# Two-sided capacitance bounds for a rounded rectangular body

## Statement

A long body has a rectangular cross-section whose four corners are rounded with radius $r>0$. Its straight sides have total length $S\ge 0$. A conformal insulator of uniform thickness $t>0$ and permittivity $\varepsilon$ covers it, and a gate covers the insulator on all sides. The capacitance per unit length $C$ between body and gate satisfies

$$
\frac{S}{t}+\frac{2\pi}{\ln(1+t/r)}\;\le\;\frac{C}{\varepsilon}\;\le\;\frac{S}{t}+\frac{2\pi r}{t}+\pi .
$$

**Premises.** The body surface and the gate surface are each at one potential. The insulator is uniform, isotropic, linear and free of charge. Nothing varies along the body, so the problem is two-dimensional.

**Conventions.** SI units are used, and $\varepsilon$ is the full permittivity, $\varepsilon=\varepsilon_r\varepsilon_0$. For a body of outer width $w$ and height $h$, with $w,h\ge 2r$,

$$
S=2(w-2r)+2(h-2r),\qquad P=S+2\pi r ,
$$

where $P$ is the full perimeter of the body. Two abbreviations are used throughout:

$$
c=\frac{C}{\varepsilon},\qquad \Lambda=\ln\!\left(1+\frac tr\right).
$$

## Reading the bounds

**The upper bound is a plate formula.** The curve halfway through the insulator has length $P+\pi t$. The upper bound equals $(P+\pi t)/t$, which is the capacitance of a flat plate with that length.

**The body perimeter gives too little.** Since $\ln(1+x)<x$ for $x>0$, one has $2\pi/\Lambda>2\pi r/t$. The plate estimate $P/t$ therefore lies below the lower bound.

**The gap does not depend on the straight sides.** With $x=t/r$, upper minus lower bound is

$$
\Delta=2\pi\left[\frac12+\frac1x-\frac1{\ln(1+x)}\right].
$$

The same inequality $\ln(1+x)<x$ gives $\Delta<\pi$. For $x\to0$ the expansion of the logarithm gives $\Delta/x\to\pi/6$. At fixed $r$ and $t$, lengthening the straight sides thus raises both bounds equally and reduces their relative separation.

How far does the capacitance lie above the plate estimate $P/t$ as the insulator grows thicker relative to the corner radius? The figure shows both bounds on $c-P/t$ against $t/r$; the straight sides cancel in this difference, so the bounds shown hold for every $S$. They meet at $\pi$ for a thin insulator and separate as $t/r$ grows, because the lower bound falls while the upper one stays at $\pi$.

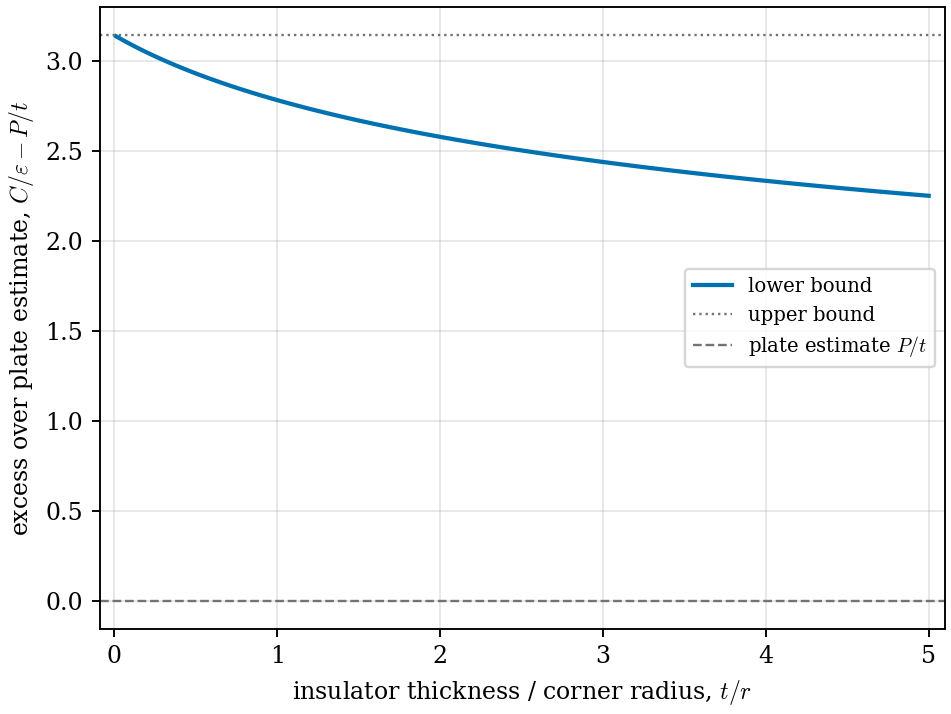

## Worked case: a nanosheet

Take a silicon nanosheet of width 30 nm and height 6 nm, with corner radius 2 nm and 1 nm of SiO₂. The sheet surface is modelled as an equipotential, and the insulator has an assumed relative permittivity of 3.9. The straight length is $S=$ 56 nm and the perimeter is $P=$ 68.57 nm.

| Quantity | $C/\varepsilon$ | $C$ in F/m |
|---|---|---|
| Plate estimate $P/t$ | 68.566 | 2.368 × 10⁻⁹ |
| Lower bound | 71.496 | 2.469 × 10⁻⁹ |
| Upper bound | 71.708 | 2.476 × 10⁻⁹ |

The straight sides contribute 56 to each bound on $C/\varepsilon$. The corners contribute 15.50 to the lower bound and 15.71 to the upper one. The midpoint of the bounds, 71.602, differs from the model's $C/\varepsilon$ by at most 0.106, which is 0.15 percent of the lower bound.

## Geometry and exact problem

Let $n$ be the distance of a point in the insulator from the body, so $0\le n\le t$. Let $\hat{\mathbf n}=\nabla n$ be the unit vector pointing from body to gate. The insulator consists of two kinds of region:

- Rectangular strips lie on the straight sides. Their total length is $S$, and their area element is $dl\,dn$.
- Quarter annuli lie at the corners. Together they span the angle $2\pi$. With $\rho=r+n$ the distance from the centre of curvature, their area element is $\rho\,d\theta\,dn$.

The strips and annuli meet along straight segments parallel to $\hat{\mathbf n}$. The vector $\hat{\mathbf n}$ is continuous across these segments.

Let $u$ be the potential divided by the body-to-gate voltage. Then

$$
\nabla^2u=0,\qquad u=1\ \text{on the body},\qquad u=0\ \text{on the gate}.
$$

Gauss's law on the body surface gives

$$
c=\oint_{\rm body}\left(-\frac{\partial u}{\partial n}\right)dl. \tag{1}
$$

Both derivations start from this problem.

## First derivation: dual energy principles

### Energy of the exact field

On the body, the normal pointing out of the insulator is $-\hat{\mathbf n}$. Since $\nabla\cdot(u\nabla u)=|\nabla u|^2$, the divergence theorem gives

$$
\int|\nabla u|^2\,dA=\oint_{\rm body}\left(-\frac{\partial u}{\partial n}\right)dl=c. \tag{2}
$$

The gate contributes nothing because $u=0$ there.

### A principle for upper bounds

Let $w$ be a continuous trial potential with piecewise continuous gradient, equal to 1 on the body and 0 on the gate. Write $w=u+\eta$, so that $\eta=0$ on both surfaces. Then

$$
\int|\nabla w|^2dA=c+2\int\nabla u\cdot\nabla\eta\,dA+\int|\nabla\eta|^2dA .
$$

The middle integral vanishes, since $\nabla u\cdot\nabla\eta=\nabla\cdot(\eta\nabla u)$ and $\eta$ vanishes on the boundary. Hence

$$
c\le\int|\nabla w|^2\,dA. \tag{3}
$$

### A principle for lower bounds

Let $\mathbf g$ be a trial field that is divergence-free in each region and has a continuous normal component across the internal segments. Its tangential component may jump. Let

$$
F=\oint_{\rm body}\mathbf g\cdot\hat{\mathbf n}\,dl
$$

be its flux out of the body. Because $\nabla\cdot(u\mathbf g)=\mathbf g\cdot\nabla u$, and the internal boundary terms cancel,

$$
\int\mathbf g\cdot\nabla u\,dA=-F .
$$

The square of a real field has a non-negative integral, so

$$
0\le\int|\mathbf g+\nabla u|^2dA=\int|\mathbf g|^2dA-2F+c .
$$

This gives

$$
c\ge 2F-\int|\mathbf g|^2\,dA. \tag{4}
$$

### The upper bound

Choose $w=1-n/t$. It is continuous and has the required boundary values. Since $|\nabla n|=1$, its squared gradient is $1/t^2$ everywhere in the insulator. The insulator area is

$$
A=St+\pi\left[(r+t)^2-r^2\right]=St+2\pi rt+\pi t^2 .
$$

Principle (3) gives

$$
c\le\frac{A}{t^2}=\frac St+\frac{2\pi r}{t}+\pi .
$$

### The lower bound

Choose the field

$$
\mathbf g=\frac{\hat{\mathbf n}}{t}\ \text{in the strips},\qquad
\mathbf g=\frac{\hat{\mathbf n}}{\rho\Lambda}\ \text{in the corners}.
$$

The first field is uniform in each strip. The second is radial and proportional to $1/\rho$. Both are divergence-free. On the segments between regions, $\mathbf g$ is parallel to the segment, so its normal component is zero on either side. The field is therefore admissible.

Its flux out of the body is

$$
F=\frac St+2\pi r\,\frac1{r\Lambda}=\frac St+\frac{2\pi}{\Lambda}.
$$

Its squared integral is

$$
\int|\mathbf g|^2dA
=\frac{S}{t^2}\int_0^t dn+\frac{2\pi}{\Lambda^2}\int_r^{r+t}\frac{d\rho}{\rho}
=\frac St+\frac{2\pi}{\Lambda}.
$$

Thus $2F-\int|\mathbf g|^2dA=F$, and principle (4) gives

$$
c\ge\frac St+\frac{2\pi}{\ln(1+t/r)} .
$$

Both sides of the stated result are proved.

### A sharper upper bound from the same principle

Let the trial potential be a general function $f(n)$ with $f(0)=1$ and $f(t)=0$. The curve at distance $n$ has length $P+2\pi n$. By the Cauchy–Schwarz inequality,

$$
1=\left(\int_0^t f'\,dn\right)^2
\le\left[\int_0^t(P+2\pi n)f'^2dn\right]\left[\int_0^t\frac{dn}{P+2\pi n}\right].
$$

Equality holds when $f'$ is proportional to $-1/(P+2\pi n)$. This choice minimises the energy among functions of $n$, and (3) becomes

$$
c\le\frac{2\pi}{\ln(1+2\pi t/P)} .
$$

The linear function belongs to the same class, so this bound is no larger than the stated upper bound. For the nanosheet it gives $C/\varepsilon\le$ 71.662.

## Second derivation: comparison of potentials

This route bounds the exact potential at every point, then converts the result into a bound on charge. It uses no trial energy.

### Comparison lemma

Let $\psi$ vanish on the body and gate, have a continuous gradient, and satisfy $\nabla^2\psi\le0$ inside each region. Then $\psi\ge0$.

To prove this, set $\psi_-=\max(-\psi,0)$. It is non-negative and vanishes on the boundary. Integration by parts gives

$$
\int\psi_-\nabla^2\psi\,dA=-\int\nabla\psi_-\cdot\nabla\psi\,dA=\int|\nabla\psi_-|^2dA .
$$

The internal boundary terms cancel because $\nabla\psi$ is continuous. The left side is at most zero and the right side is at least zero. Both therefore vanish, $\psi_-$ is constant, and its boundary value makes it zero.

### Two comparison functions

Define, throughout the insulator,

$$
v(n)=1-\frac nt,\qquad
b(n)=\frac1\Lambda\ln\frac{r+t}{r+n}.
$$

Both equal 1 on the body and 0 on the gate. Their gradients are continuous, because $\hat{\mathbf n}$ is continuous. For any smooth function $f(n)$,

$$
\nabla^2f=f''\ \text{in the strips},\qquad
\nabla^2f=f''+\frac{f'}{\rho}\ \text{in the corners}.
$$

Using $b'=-1/(\rho\Lambda)$ and $b''=1/(\rho^2\Lambda)$, one obtains:

| Function | Laplacian in strips | Laplacian in corners |
|---|---|---|
| $v$ | $0$ | $-1/(t\rho)$ |
| $b$ | $1/(\rho^2\Lambda)$ | $0$ |

In the strips, $\rho$ still denotes $r+n$. The functions $v-u$ and $u-b$ both satisfy the lemma. Therefore

$$
b(n)\le u\le v(n) \tag{5}
$$

at every point of the insulator.

### An exact formula for the capacitance

Apply Green's second identity to $u$ and $v$. On the body both functions equal 1, and the derivative of $v$ along the normal pointing out of the insulator is $+1/t$. On the gate both functions vanish. With (1),

$$
\int\left(u\nabla^2v-v\nabla^2u\right)dA=\frac Pt-c .
$$

Here $\nabla^2u=0$, while $\nabla^2v=-1/(t\rho)$ in the corners and zero in the strips. The factor $\rho$ in the corner area element cancels the denominator, which leaves

$$
c=\frac Pt+\frac1t\int_0^{2\pi}\!\!\int_0^t u\,dn\,d\theta. \tag{6}
$$

The angular integral joins the four quarter annuli. Formula (6) expresses the capacitance through the plate estimate $P/t$ and the corner potential.

### The two bounds

Insert $u\le v$ into (6). The integral of $v$ over $n$ is $t/2$, so

$$
c\le\frac Pt+\frac{2\pi}{t}\,\frac t2=\frac St+\frac{2\pi r}{t}+\pi .
$$

For the lower side, integrate $b$ by parts:

$$
\int_0^t b\,dn=\Big[(r+n)b\Big]_0^t+\int_0^t\frac{dn}{\Lambda}=-r+\frac t\Lambda .
$$

Insert $u\ge b$ into (6):

$$
c\ge\frac{S+2\pi r}{t}+\frac{2\pi}{t}\left(\frac t\Lambda-r\right)
=\frac St+\frac{2\pi}{\ln(1+t/r)} .
$$

These are again the two stated bounds.

### Bounds on the local field

The three functions in (5) coincide on the body. Their inward difference quotients therefore give, at every point of the body surface,

$$
\frac1t\le-\frac{\partial u}{\partial n}\le\frac1{r\Lambda}.
$$

Multiplication by the body-to-gate voltage gives the local normal field. For the nanosheet, the field at the body surface lies between 1 and 1.233 times the flat-plate value, which is the voltage divided by $t$.

## What each route assumes

Both routes use the premises of the statement: two equipotential surfaces, a uniform charge-free insulator, uniform thickness, and no variation along the body. Both use $r>0$, so that the body and gate outlines have continuous tangents and the exact gradient is continuous up to them.

**The energy route** assumes:

- The exact field has finite energy, given by (2).
- Trial potentials are continuous and take the prescribed boundary values. Their gradients may jump.
- Trial fluxes are divergence-free and have continuous normal components. Their tangential components may jump.

The two trial objects are independent. The flux used for the lower bound need not be the gradient of a potential.

**The comparison route** assumes:

- The comparison functions have continuous gradients across the segments between strips and corners.
- Their Laplacians have one sign throughout the insulator. This sign follows here from the non-negative curvature of the body outline and from the form of $b$.
- Green's identity applies up to both conductor surfaces.

Its hypotheses on the comparison functions are stronger, and it yields the pointwise bounds (5) as well as the bounds on total capacitance.